Magnetically induced substrate resistance of a loop: limits and scaling

1. Model and dimensions

A filamentary circular loop of radius a has n coincident turns at height h above a half-space z < 0. The half-space has conductivity σ, permittivity ε and permeability μ₀. The current has amplitude I₀ and time factor e^(iωt). It is uniform along the wire, so the wire carries no charge and the coupling is magnetic. The fields are quasi-static: ωε ≪ σ and a, h ≪ c/ω. The substrate changes the impedance of the loop by ΔZ = R + iωΔL.

In the substrate the vector potential obeys ∇²A = iωμ₀σA, so σ enters through the skin depth δ = √(2/(ωμ₀σ)). The three lengths give two groups,

s = a/δ, η = h/a.

Both the source and the flux linkage are proportional to n, and μ₀ωa is an impedance. Hence

R = n²μ₀ωa × (function of s and η).

At h = 0, a loss of first order in σ is proportional to s², which forces R ∝ n²μ₀²ω²σa³. The coefficient and the range of this law require the field solution.

2. The impedance integral

The free loop has the azimuthal potential

A = (μ₀nI₀a/2) ∫₀^∞ J₁(ka) J₁(kr) e^(−k|z−h|) dk,

with J₁ the Bessel function and r the distance from the axis. In the substrate each component varies as e^(κz), with κ² = k² + 2i/δ² and Re κ > 0. Continuity of A and ∂A/∂z at z = 0 gives the reflection factor (k − κ)/(k + κ).

Put x = ka and p = (1 + i)s. The reflection factor is −G(x/p), where

G(ξ) = (√(1 + ξ²) − ξ)²,

G = 1 − 2ξ + 2ξ² + … for small ξ, and G = 1/(4ξ²) + … for large ξ.

The reflected potential adds the voltage iωn·2πa·A at the wire. Therefore

ΔZ = −iπn²μ₀ωa F, F = ∫₀^∞ J₁(x)² e^(−2ηx) G(x/p) dx,  (1)

R = πn²μ₀ωa Im F, ΔL = −πn²μ₀a Re F.

3. Loop at the surface, h = 0

Two Mellin transforms give both limits of s. The first follows from ξ = sinh u, and the second is a Weber–Schafheitlin integral:

M(w) = ∫₀^∞ ξ^(w−1) G dξ = 2^(−w) Γ(w) Γ(1 − w/2)/Γ(2 + w/2),

B(w) = ∫₀^∞ x^(−w) J₁² dx = 2^(−w) Γ(w) Γ((3 − w)/2)/[Γ((1 + w)/2)² Γ((3 + w)/2)].

In particular M(1) = 2/3, B(1) = 1/2 and B(2) = 4/(3π). By the Mellin–Parseval theorem, F = (1/(2πi)) ∫ M B p^w dw along a vertical line with 0 < Re w < 2. The duplication formula reduces the product to

M B = Γ(w/2)² Γ(1 − w/2) Γ((3 − w)/2)/[4π Γ(2 + w/2) Γ((3 + w)/2)].

Small s. Close the contour to the right, around the simple poles w = m = 2, 3, …:

F = Σ 2(−p)^m/[m(m + 2) Γ((m − 1)/2) Γ((m + 3)/2)]
 = p²/(3π) − p³/15 + 4p⁴/(45π) − p⁵/105 + …  (2)

The ratio test shows convergence for every s. Since p² = 2is² and p⁴ is real,

R = R₀[1 − πs/5 + 2πs³/35 + O(s⁴)], R₀ = n²μ₀²ω²σa³/3,  (3)

ΔL = −(2π/15) n²μ₀a s³ [1 − 8s/(3π) + …].

The first correction to R₀ is linear in a/δ and reaches one tenth at s = 1/(2π). Its order follows from the far field. The unscreened potential falls as the inverse square of distance, so the loss density falls as the inverse fourth power. The region beyond a distance δ, where screening acts, then holds a fraction of order a/δ of the unscreened loss.

Large s. Shift the contour to the left, past the double poles w = 0 and w = −2. With γ Euler's constant,

F ≈ (1/π)[ln 4p + γ − 5/2] + (3/(4πp²))[ln 4p + γ − 5/6].

Since Im ln p = π/4,

R ≈ (π/4) n²μ₀ωa (1 − (3/(2πs²))[ln(4√2 s) + γ − 5/6]).  (4)

The leading term is independent of σ. It equals n²μ₀ω/8 per unit length of circumference.

4. Height and thickness without screening, δ ≫ a, h

Insert the large-ξ form of G in (1):

R = R₀ g(η), g(η) = (3π/4) ∫₀^∞ x⁻² J₁² e^(−2ηx) dx.

For small η, expand the exponential and use B(2) and B(1):

g = 1 − 3πη/4 + O(η² ln η).

For large η, small x dominates, where J₁² = x²/4 − x⁴/16 + …:

g = (3π/(32η)) [1 − 1/(8η²) + …].  (5)

Without screening, the losses of separate layers add. A slab of thickness d ≪ δ is then the difference of two half-spaces:

R = R₀[g(η) − g(η + d/a)].

At h = 0 a thin slab gives R ≈ (3πd/(4a))R₀, and a thick one gives R ≈ R₀[1 − 3πa/(32d)]. The two leading terms meet at d = 4a/(3π).

5. Height with screening

Case h ≪ δ ≪ a. The height correction comes from x of order s ≫ 1, where J₁² may be replaced by its mean 1/(πx). The term −2ηx of the exponential changes F by −(2η/π)pM(1) = −4ηp/(3π). To leading order in δ/a,

R ≈ (π/4) n²μ₀ωa [1 − 16h/(3πδ)].  (6)

Case δ ≪ h. The exponential confines x to values much less than s, so the small-ξ form of G applies. Define Qⱼ = ∫₀^∞ x^j J₁² e^(−2ηx) dx. With μ₀ωδ = 2/(σδ),

R ≈ (2πn²/(σδ)) (Q₁ − Q₂/s).

For η ≪ 1, the mean of J₁² gives Q₁ ≈ 1/(2πη) and Q₂ ≈ 1/(4πη²), so

R ≈ (n²a/(σδh)) [1 − δ/(2h)].  (7)

For η ≫ 1, J₁² ≈ x²/4 gives Q₁ ≈ 3/(32η⁴) and Q₂ ≈ 3/(16η⁵), so

R ≈ (3πn²a⁴/(16σδh⁴)) [1 − 2δ/h].  (8)

6. Regimes and crossovers

The leading terms of (3) to (8) give five regimes.

I. h ≪ a ≪ δ: R ∝ ω²σa³.
II. h ≪ δ ≪ a: R ∝ ωa.
III. δ ≪ h ≪ a: R ∝ √(ω/σ) a/h.
IV. a ≪ h ≪ δ: R ∝ ω²σa⁴/h.
V. a ≪ h and δ ≪ h: R ∝ √(ω/σ) a⁴/h⁴.

Define a crossover as the point where two leading terms are equal.

I to II: a/δ = √(3π/8) = 1.09.
II to III: δ/h = π/2 = 1.57.
I to IV: h/a = 3π/32 = 0.295.
IV to V: h/δ = (3/2)^(1/3) = 1.14.
III to V: h/a = (3π/16)^(1/3) = 0.838.

For a close loop, the frequency exponent of R passes from 2 through 1 to 1/2. At fixed ω and h > 0, R grows as σ for small σ and falls as σ^(−1/2) for large σ. It therefore has a maximum at a finite conductivity.

7. Numbers

Take a = 100 μm and a frequency of 2 GHz. The substrate is silicon of resistivity ρ = 1/σ = 0.01 Ω cm, treated as a half-space. Values are for n = 1; resistances and inductances scale as n².

The compiled static dielectric constant 11.7 (Ioffe Institute) gives ωε/σ = 1.3 × 10⁻⁴. Also ωa/c = 0.0042. Both quasi-static premises hold.

The skin depth is δ = 113 μm, so s = 0.889. The premise δ ≫ a of regime I fails, and the coil lies just below the crossover to regime II. At h = 0:

Leading term of regime I, R₀: 0.831 Ω.
With the linear correction in (3): 0.367 Ω.
With the cubic correction as well: 0.472 Ω.
Summed series (2): R = 0.430 Ω and ΔL = −16.8 pH.

R₀ exceeds R by a factor of 1.93. With ν = d ln(Im F)/d ln s, the local exponents of R are 1 + ν/2 = 1.64 in frequency, ν/2 = 0.64 in conductivity and 1 + ν = 2.29 in radius. Regime I has 2, 1 and 3.

The ratio s = a/δ alone fixes R/(n²μ₀ωa) at h = 0, and the plot compares the summed series (2) with the leading terms 2s²/3 of regime I and π/4 of regime II. The full result lies below both and departs most from them at their crossover, s = 1.09. The silicon example, at s = 0.889, falls in this gradual transition, where neither leading term is accurate.

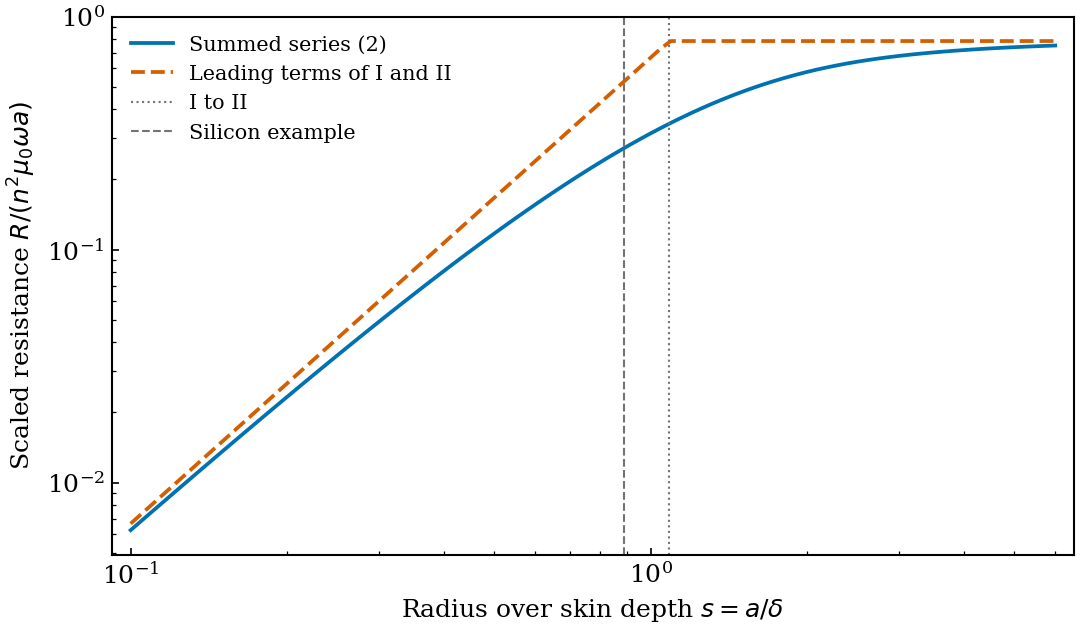

For this radius and resistivity, the linear correction stays below one tenth up to 64 MHz. The crossover from I to II lies at 2.98 GHz.

The table varies ρ at the same radius and frequency. Its last column evaluates (1) for a model coil at an assumed height of 5 μm.

ρ (Ω cm) ; s ; R₀ (Ω) ; R at h = 0 (Ω) ; R at the assumed height (Ω)
1 ; 0.0889 ; 0.00831 ; 0.00785 ; 0.00699
0.1 ; 0.281 ; 0.0831 ; 0.0687 ; 0.0604
0.01 ; 0.889 ; 0.831 ; 0.430 ; 0.364
0.001 ; 2.81 ; 8.31 ; 1.05 ; 0.811

In the first row R₀ is within one tenth of R at h = 0. Down the table R₀ grows in proportion to σ, while R at h = 0 rises toward the regime II value πμ₀ωa/4 = 1.24 Ω. For the model coil, the crossover to regime III lies at ρ = 4.9 × 10⁻⁵ Ω cm, below every resistivity in the table.